# How to Find a Small Line-Strength Error from a Spin-Flip Curve

Two laser beams can flip the spin of an alkali-like atom by way of its excited P level, which is split into two lines, D1 and the slightly higher D2. The two lines contribute to the flip with opposite signs. In the ideal atom their strengths are matched, so far from both lines the contributions nearly cancel. Suppose the D1 strength is off by a factor $1+\eta$. The task is to find $\eta$ from how the flip amplitude changes with laser frequency.

## Know what has been divided out

The horizontal axis is $u=|\Delta_1|/\omega_{FS}$: how far the laser lies below D1, in units of the splitting between the lines. The plotted quantity $r$ is the flip amplitude multiplied by $3|\Delta_1|$. This removes the ordinary one-over-detuning decay, so a flat curve means ordinary decay, and a falling curve means that the lines are still cancelling each other better with distance.

In this analytic model,

$$r=\left|\eta+\frac{1}{1+u}\right|.$$

The second term is the mismatch due to distance: a red-detuned laser is closer to D1, which therefore counts for more. The first is the mismatch due to strength. Only the second fades with detuning.

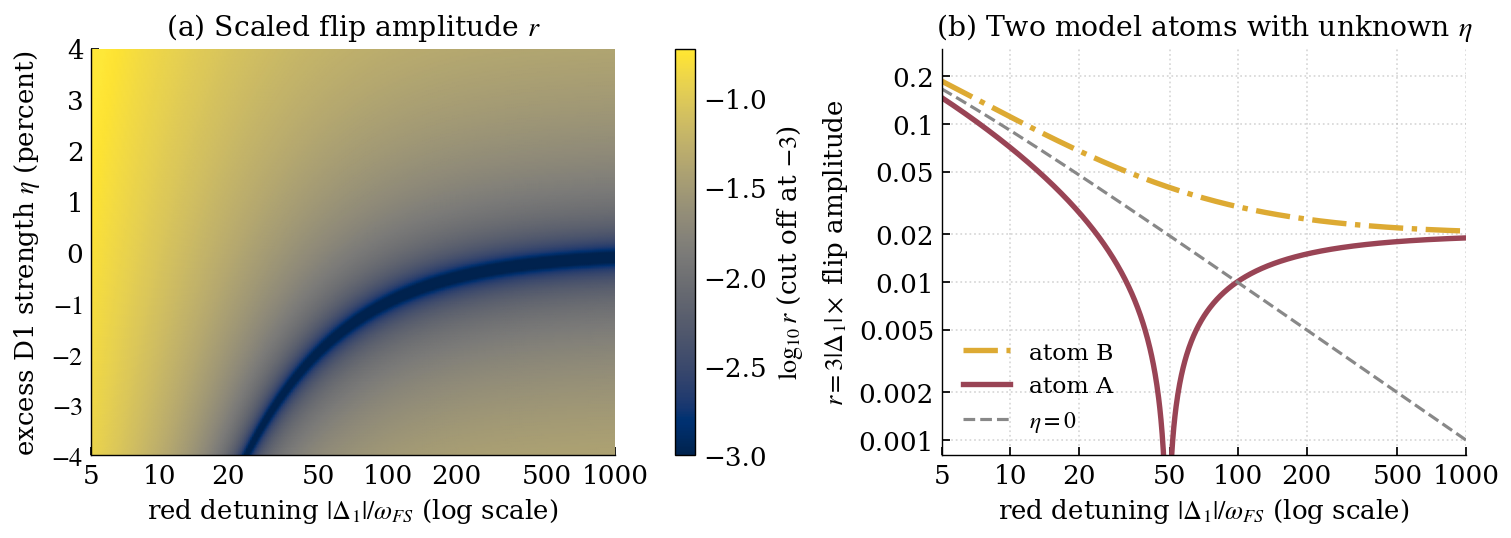

## Step 1: look for a dip

In panel (b), follow the solid dark red curve of atom A down to its sharp minimum. Here D1's advantage in distance is exactly offset by a deficit in strength, so $\eta$ must be negative. Read the detuning $u_0$ of the dip and convert it:

$$\eta=-\frac{1}{1+u_0}.$$

Panel (a) does the same conversion graphically. Go to your $u_0$ on its horizontal axis, move up to the dark band, and read $\eta$ on the left. Each curve in panel (b) is a horizontal cut through this map.

The dip is the most robust feature to use. If the amplitude were known only up to a constant factor, the whole curve would shift up or down on the logarithmic axis, but the dip would stay at the same detuning.

## Step 2: check against the ideal atom

The grey dashed line is $\eta=0$, where $r$ is just $1/(1+u)$. To the right of its dip, atom A climbs back and crosses this line. There the total mismatch has the same size as the distance term but the opposite sign, which requires $\eta=-2r$. The crossing lies at $r\approx0.01$, so

$$\eta\approx-2\times0.01=-0.02.$$

Your value from the dip should agree. This check, unlike the dip, needs both curves on the same vertical scale.

## Step 3: if there is no dip, subtract

Atom B, the yellow dash-dotted curve, only levels off. Its strength term adds to the distance term, so $\eta$ is positive and equals the vertical difference from the dashed line. At the right edge,

$$\eta\approx0.021-0.001=0.020.$$

At the left edge the two curves almost touch, yet their difference is the same, about 0.02. The logarithmic axis shows ratios: a fixed offset looks small beside a large amplitude and large beside a small one. That is why a two-percent error can hide near the lines and dominate far away.

## Step 4: get the sign from the approach

At the far right, A and B nearly meet. Their common level gives the size of $\eta$ but not its sign. The direction of approach supplies it: a curve that rises towards the plateau has negative $\eta$, and one that falls towards it has positive $\eta$.

A second test is to tune the laser above both lines. D2 is then the closer one, and the roles are exchanged: atom B should show the dip, at $\Delta_1/\omega_{FS}=1+1/\eta\approx51$, while atom A shows none.

## Before using this on a real atom

A and B are model atoms, and the wide detuning range serves to separate the two terms. With a D1 frequency of 400 THz and a splitting of 1 THz, for example, $u=400$ would already mean a laser frequency of zero. Well before that, other atomic levels and terms left out of this model begin to matter. In practice, fit the part of the curve where the two-line description holds, and let the dip, if it falls there, fix $\eta$.